\section*{Response of a weakly driven wire to four changes}

\textbf{Question.} A driver charges a short metal line and the gate at its end. The driver resistance is 10 times the wire resistance. How does the time constant of the late response change if (A) the driver resistance is halved, (B) the load capacitance is doubled, (C) the wire resistance is halved at fixed capacitance, or (D) the wire length is doubled? Each change starts from the same reference circuit.

\subsection*{Model and pole condition}

The line is uniform, with total resistance $R$ and total capacitance $C$ to ground, without inductance or leakage. The driver is an ideal voltage step behind a resistance $R_s=aR$. The load is a capacitor $C_L=bC$ to ground. The position $u$ runs from 0 at the driver to 1 at the load, and $v$ is the deviation of the voltage from its final value.

For a mode $v(u)\,e^{st}$ with $s=-x^2/(RC)$, the line equation and the current balance at the two ends are
\begin{equation}
v''=-x^2v,\qquad v(0)=a\,v'(0),\qquad v'(1)=b\,x^2\,v(1).
\end{equation}
The first two conditions give $v=\sin(xu)+ax\cos(xu)$, up to a factor. The third then requires
\begin{equation}
(1-abx^2)\cos x=(a+b)\,x\sin x
\quad\Longleftrightarrow\quad
x\tan x=\frac{1-abx^2}{a+b}.
\end{equation}
With $\alpha=\arctan(ax)$ and $\beta=\arctan(bx)$, the difference of the two sides of the first form is proportional to $\cos(x+\alpha+\beta)$. The smallest positive root therefore obeys
\begin{equation}
x+\arctan(ax)+\arctan(bx)=\frac{\pi}{2}.
\end{equation}
The left side rises steadily from zero, so this root is unique and lies below $\pi/2$. Its mode decays most slowly, with time constant
\begin{equation}
\tau=\frac{RC}{x^2}.
\end{equation}
This mode has the shape $\sin(xu+\alpha)$, which is positive along the whole line. The modes are orthogonal when weighted with the line and load capacitances. A line that starts at uniform voltage thus has a nonzero share in the slowest mode, and $\tau$ governs the late response.

\subsection*{Prediction of the signs}

Put $k=1/\sqrt{\tau}$ and write the root condition in terms of the circuit elements:
\begin{equation}
\Phi=k\sqrt{RC}+\arctan\!\left(kR_s\sqrt{C/R}\right)+\arctan\!\left(kC_L\sqrt{R/C}\right)=\frac{\pi}{2}.
\end{equation}
$\Phi$ rises with $k$. A change that raises $\Phi$ at fixed $k$ must be balanced by a smaller $k$, which means a larger $\tau$.

\begin{itemize}
\item \textbf{A.} A smaller $R_s$ lowers the second term, so $\tau$ falls.
\item \textbf{B.} A larger $C_L$ raises the third term, so $\tau$ rises.
\item \textbf{C.} The wire resistance enters all three terms, and the second one moves against the others. At the root, $\alpha=\pi/2-x-\beta$, so that
\begin{equation}
2R\,\frac{\partial\Phi}{\partial R}
=x-\tfrac12\sin2\alpha+\tfrac12\sin2\beta
=x-\tfrac12\left[\sin(2x+2\beta)-\sin2\beta\right]>0 .
\end{equation}
The inequality holds because the sine grows by less than $2x$ when its argument grows by $2x>0$. A smaller $R$ thus lowers $\tau$.
\item \textbf{D.} A longer wire raises $R$ and $C$ by the same factor. The first term grows and the ratio $C/R$ stays fixed, so $\tau$ rises.
\end{itemize}

\subsection*{Prediction of the sizes}

For a weak driver, expand at large $a$ with $b$ fixed. The root condition is equivalent to
\begin{equation}
\frac1a=x\tan\!\left(x+\arctan(bx)\right)
=(1+b)x^2+\frac{1+3b+3b^2}{3}\,x^4+O(x^6).
\end{equation}
Multiply by $a/x^2$ and insert $ax^2=1/(1+b)+O(1/a)$ in the second term:
\begin{equation}
\frac{1}{x^2}=a(1+b)+\frac{1+3b+3b^2}{3(1+b)}+O(1/a).
\end{equation}
In circuit elements, the first two terms read
\begin{equation}
\tau\approx R_s(C+C_L)+R\,\frac{C^2/3+CC_L+C_L^2}{C+C_L}.
\end{equation}
The first part is the driver charging the whole capacitance. The second is the wire part. Its numerator equals $\int_0^1[C(1-u)+C_L]^2\,du$, so each piece of wire resistance counts with the square of the capacitance beyond it.

For numbers, take a model line with assumed values $b=0.5$ and $RC=1$ ps. The driver part is then 15 ps and the wire part 0.722 ps. The two parts together suggest the sizes:

\begin{itemize}
\item \textbf{A.} The driver part halves and the wire part stays. The reduction of $\tau$ is somewhat less than one half.
\item \textbf{B.} The driver part grows by the fraction $b/(1+b)$, or 33.3\%. The wire part grows by a larger fraction, so the total rises by more than this.
\item \textbf{C.} The driver part stays and the wire part halves. The reduction is half the wire's share of $\tau$, or 2.3\%.
\item \textbf{D.} The driver part grows by the fraction $1/(1+b)$, or 66.7\%, since the wire capacitance doubles and the load does not. The wire part again grows by a larger fraction. The total rises by more than the driver part does, yet $\tau$ stays below twice its old value, although $RC$ has become four times as large.
\end{itemize}

\subsection*{Calculation}

Each change is first translated into new values of $a$, $b$ and $RC$. Halving $R$ doubles $a$. Doubling the length halves both $a$ and $b$. The root condition then gives $x$, and $\tau=RC/x^2$ follows. The last two columns give the change of $\tau$ from the two-term formula and from the root.

\begin{center}
\begin{tabular}{lccccccc}
\hline
Case & $a$ & $b$ & $RC$ (ps) & $x$ & $\tau$ (ps) & two-term (\%) & root (\%)\\
\hline
Reference & 10.0 & 0.50 & 1.0 & 0.2521 & 15.73 & -- & --\\
A: $R_s/2$ & 5.0 & 0.50 & 1.0 & 0.3485 & 8.234 & $-47.7$ & $-47.6$\\
B: $2C_L$ & 10.0 & 1.00 & 1.0 & 0.2173 & 21.18 & $34.6$ & $34.6$\\
C: $R/2$ & 20.0 & 0.50 & 0.5 & 0.1804 & 15.36 & $-2.3$ & $-2.3$\\
D: double length & 5.0 & 0.25 & 4.0 & 0.3842 & 27.10 & $72.2$ & $72.3$\\
\hline
\end{tabular}
\end{center}

All four signs agree with the prediction, and in every row the two-term formula gives $\tau$ to better than one per cent.

Solving the root condition before and after each change gives the change of $\tau$, plotted here against the driver ratio $a$ of the reference circuit, with $b=0.5$ held fixed and the table's value $a=10$ marked. The four signs stay the same over the whole range, but the sizes do not. Toward a weak driver, at the right, halving $R_s$ takes nearly half off $\tau$ and halving $R$ does almost nothing, while toward a strong driver, at the left, the wire resistance matters more.

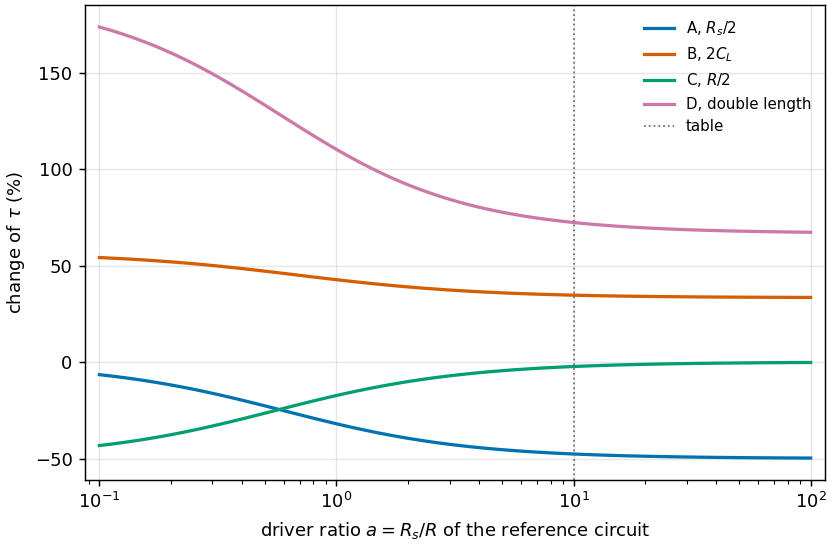

Case C shows why $x$ must not be read alone. Halving $R$ doubles $a$, and the root $x$ becomes smaller. At fixed $RC$ that would mean a slower response. Here $RC$ is halved as well, which outweighs the fall of $x^2$, and the response becomes slightly faster. The comparison of two circuits therefore rests on $RC/x^2$, with the driver and load ratios recalculated after each change.